# Four-point bending of bonded beams: how the critical load responds

## The question

Two fused silica beams of width $b$, bonded at 400 °C, rest on two outer pins. Two inner pins, a distance $l$ apart, press on them with $P/2$ each. Each inner pin lies a distance $s$ from the nearer outer pin. The beam on the tension side, of thickness $d_1$, is notched through at midspan, and the other beam, of thickness $d_2$, is intact. An interface crack extends a length $a$ to each side of the notch.

The baseline has $d_1=d_2=d=$ 0.5 mm, $b=$ 5 mm, $s=$ 10 mm, $l=$ 30 mm and $a=$ 5 mm. We model the pair with an assumed Young's modulus $E=$ 70 GPa, an assumed Poisson ratio $\nu=$ 0.2 and an assumed bond energy $G_c=$ 2 J/m² per unit crack area. All results below belong to this model.

How do the energy release rate $G$ and the critical load $P_c$ respond when

1. the crack length doubles,
2. the pin spacing or the width increases,
3. both beams, or one of them, are thinned to half,
4. the bond energy doubles,
5. the inner pins are shifted off center?

## Premises and baseline

The beams are linear elastic, free of residual stress and in plane strain, so their bending modulus is $E'=E/(1-\nu^2)$. Deflections are small, and the stored energy is that of Euler–Bernoulli bending. The pins are frictionless and the crack faces do not touch. Both tips lie between the inner pins, far from the pins and the notch compared with the thickness. A tip advances when $G$ reaches $G_c$, which we take to be independent of crack speed and of the mix of opening and sliding.

A length $dx$ under a bending moment $M$ stores the energy $M^2dx/(2E'I)$, where $I$ is the second moment of area. The bonded section has $I_c=b(d_1+d_2)^3/12$. In the cracked section the notched beam is unloaded, which leaves $I_2=bd_2^3/12$.

When one tip advances by $da$ at fixed load, a length $da$ changes from $I_c$ to $I_2$, and the stored energy rises by $dU$. In a linear system the loads then do the work $2\,dU$, so $dU$ is released over the area $b\,da$:

$$G=\frac{M^2}{2E'b}\left(\frac1{I_2}-\frac1{I_c}\right).\tag{1}$$

Here $M$ is the moment at the tip. Between the inner pins $M=Ps/2$ at every point, so

$$G=\frac{3P^2s^2}{2E'b^2}\left[\frac1{d_2^3}-\frac1{(d_1+d_2)^3}\right].\tag{2}$$

For equal beams the bracket is $7/(8d^3)$, which gives

$$G=\frac{21(1-\nu^2)P^2s^2}{16Eb^2d^3},\qquad P_c=\frac{4b}{s}\sqrt{\frac{E'G_cd^3}{21}}.\tag{3}$$

The baseline critical load is 1.86 N. Since $G\propto P^2$, a change of geometry that multiplies $G$ at fixed load by $r$ multiplies $P_c$ by $1/\sqrt r$.

## 1. The crack length doubles

**Reasoning.** The tip moves to a place with the same moment and the same two sections. At fixed load $G$ is unchanged, and so is $P_c$. The specimen does become more compliant. At fixed pin displacement the load therefore drops, and $G$ drops with it.

**Calculation.** In each outer arm the moment rises linearly from zero to $Ps/2$. Adding the energies of the cracked section, the bonded inner sections and the arms gives

$$U=\frac{P^2s^2}{8E'}\left[\frac{2a}{I_2}+\frac{l-2a}{I_c}+\frac{2s}{3I_c}\right].$$

The displacement of the inner pins is $\delta=\partial U/\partial P=CP$. For equal beams the compliance is

$$C=\frac{3s^2}{8E'bd^3}\left(14a+l+\frac{2s}{3}\right).$$

Doubling $a$ to 10 mm multiplies $C$ by 1.66. At fixed $\delta$, $G\propto C^{-2}$ falls to 0.365 of its former value. Growth under imposed displacement is thus stable. To keep the crack growing, the pins must advance from 0.164 mm to 0.271 mm while the load stays on a plateau at $P_c$.

## 2. The spacing or the width increases

**Reasoning.** By Eq. (2), load, spacing and width act through the moment per unit width, $Ps/(2b)$. A longer lever arm raises this moment and lowers $P_c$. A wider beam spreads it and raises $P_c$.

**Calculation.** Moving the outer pins out to $s=$ 12 mm multiplies $G$ at fixed load by 1.44, and $P_c$ falls to 1.55 N. Doubling the width instead divides $G$ by 4, and $P_c$ doubles to 3.73 N.

## 3. The beams are thinned

**Reasoning.** Equation (1) is a difference: the energy of the cracked section minus that of the bonded section.

- Halving both thicknesses multiplies both terms by 8, so $G$ rises eightfold.
- Halving the notched beam leaves the first term unchanged and enlarges the second, so $G$ falls.
- Halving the intact beam multiplies the first term by 8 and the second by less than 8, so $G$ rises more than eightfold.

**Calculation.** In units of $1/d^3$, the bracket in Eq. (2) changes from $7/8$ to $7$, to $1-8/27$ and to $8-8/27$ in these three cases. The table also lists the peak bending stress of the intact beam in the cracked section at the critical load, $\sigma_c=6M/(bd_2^2)=3P_cs/(bd_2^2)$.

| Thinned to half | $G$ at fixed load, relative to baseline | $P_c$ (N) | $\sigma_c$ (MPa) |
|---|---|---|---|
| Neither beam | 1 | 1.86 | 44.7 |
| Both beams | 8 | 0.659 | 63.2 |
| Notched beam | 0.804 | 2.08 | 49.9 |
| Intact beam | 8.80 | 0.628 | 60.3 |

The sign of the response depends on which beam is thinned. The last two rows describe the same pair notched from opposite sides, and their critical loads differ by a factor of 3.31.

Setting $G=G_c$ in Eq. (2) extends the three cases to any thickness, and the plot shows $P_c$ as one beam or both are varied, with any other beam held at 0.5 mm and $b$, $s$, $E'$ and $G_c$ at their baseline values. Thinning the notched beam raises $P_c$, while thinning the intact beam lowers it steeply. The curve for the intact beam stays close to the $d^{3/2}$ law for equal beams, so it is mainly $d_2$ that sets the critical load.

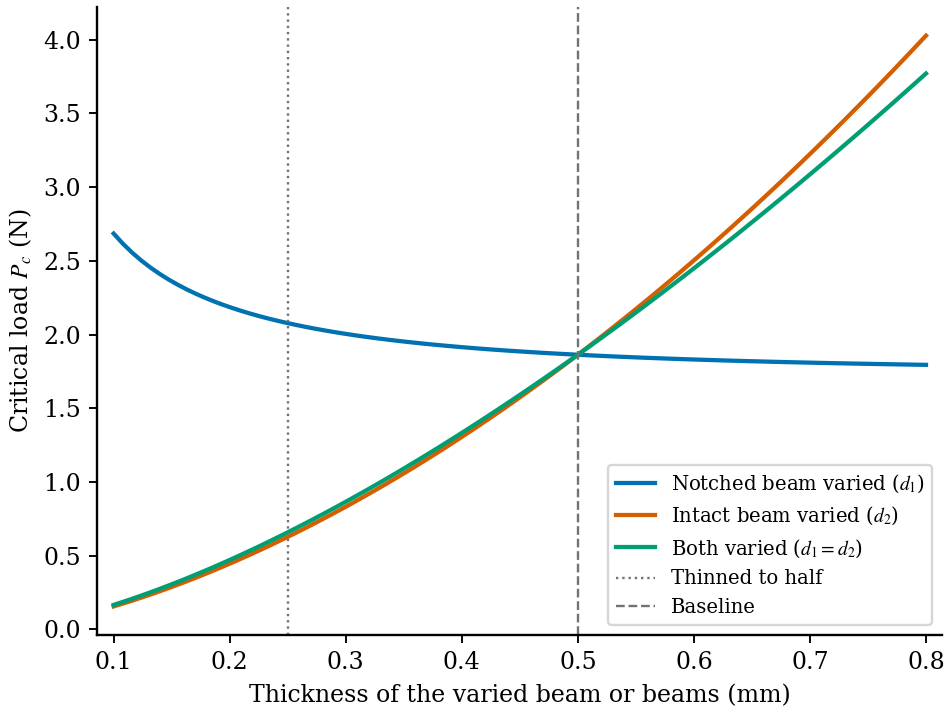

Thinning both beams lowers the critical load but raises the stress, because Eq. (3) gives $\sigma_c=\sqrt{48E'G_c/(7d)}$.

For small changes about equal thickness, differentiating Eq. (2) at fixed load gives, to first order,

$$\frac{\Delta G}{G}=\frac{3}{14}\frac{\Delta d_1}{d}-\frac{45}{14}\frac{\Delta d_2}{d}.$$

An error in the thickness of the intact beam thus affects the inferred bond energy 15 times as strongly as the same error in the notched beam.

## 4. The bond energy doubles

**Reasoning.** Assume that a different anneal doubles $G_c$ and leaves the elastic constants unchanged. Equation (2) contains no property of the bond, so $G$ at fixed load stays the same. The threshold doubles, and the load must rise by $\sqrt2$ to reach it.

**Calculation.** With $G_c=$ 4 J/m², Eq. (3) gives $P_c=$ 2.64 N, a rise of 41.4 %.

## 5. The inner pins are shifted

Shift both inner pins by $e$ to the right, with each still carrying $P/2$. The notch stays midway between the outer pins, whose span is $L=2s+l$.

**Reasoning.** The left outer pin now carries less than $P/2$. The inner span therefore has a shear force, and the moment decreases from left to right. The left tip sees the larger $G$ and advances first. The difference between the tips grows with their separation, so $G$ now depends on crack length.

**Calculation.** Moment balance gives the left reaction as $P(1/2-e/L)$. With $x$ measured to the right from the notch, the moment between the inner pins is

$$M(x)=P\left(\frac12-\frac eL\right)\left(x+\frac L2\right)-\frac P2\left(x+\frac l2-e\right)=\frac{Ps}{2}\left(1-\frac{2ex}{sL}\right).$$

Inserting $x=\mp a$ in Eq. (1) gives

$$\frac{G_{\text{left, right}}}{G_{\text{centered}}}=\left(1\pm\frac{2ea}{sL}\right)^2.$$

For $e=$ 1 mm and the baseline crack, $G$ rises by 4.0 % at the left tip and falls by 4.0 % at the right tip. Growth starts at 1.83 N. Evaluating this load with Eq. (3), which presumes centered pins, underestimates $G_c$ by 3.9 %. For a symmetric crack of twice the length, the underestimate grows to 7.5 %.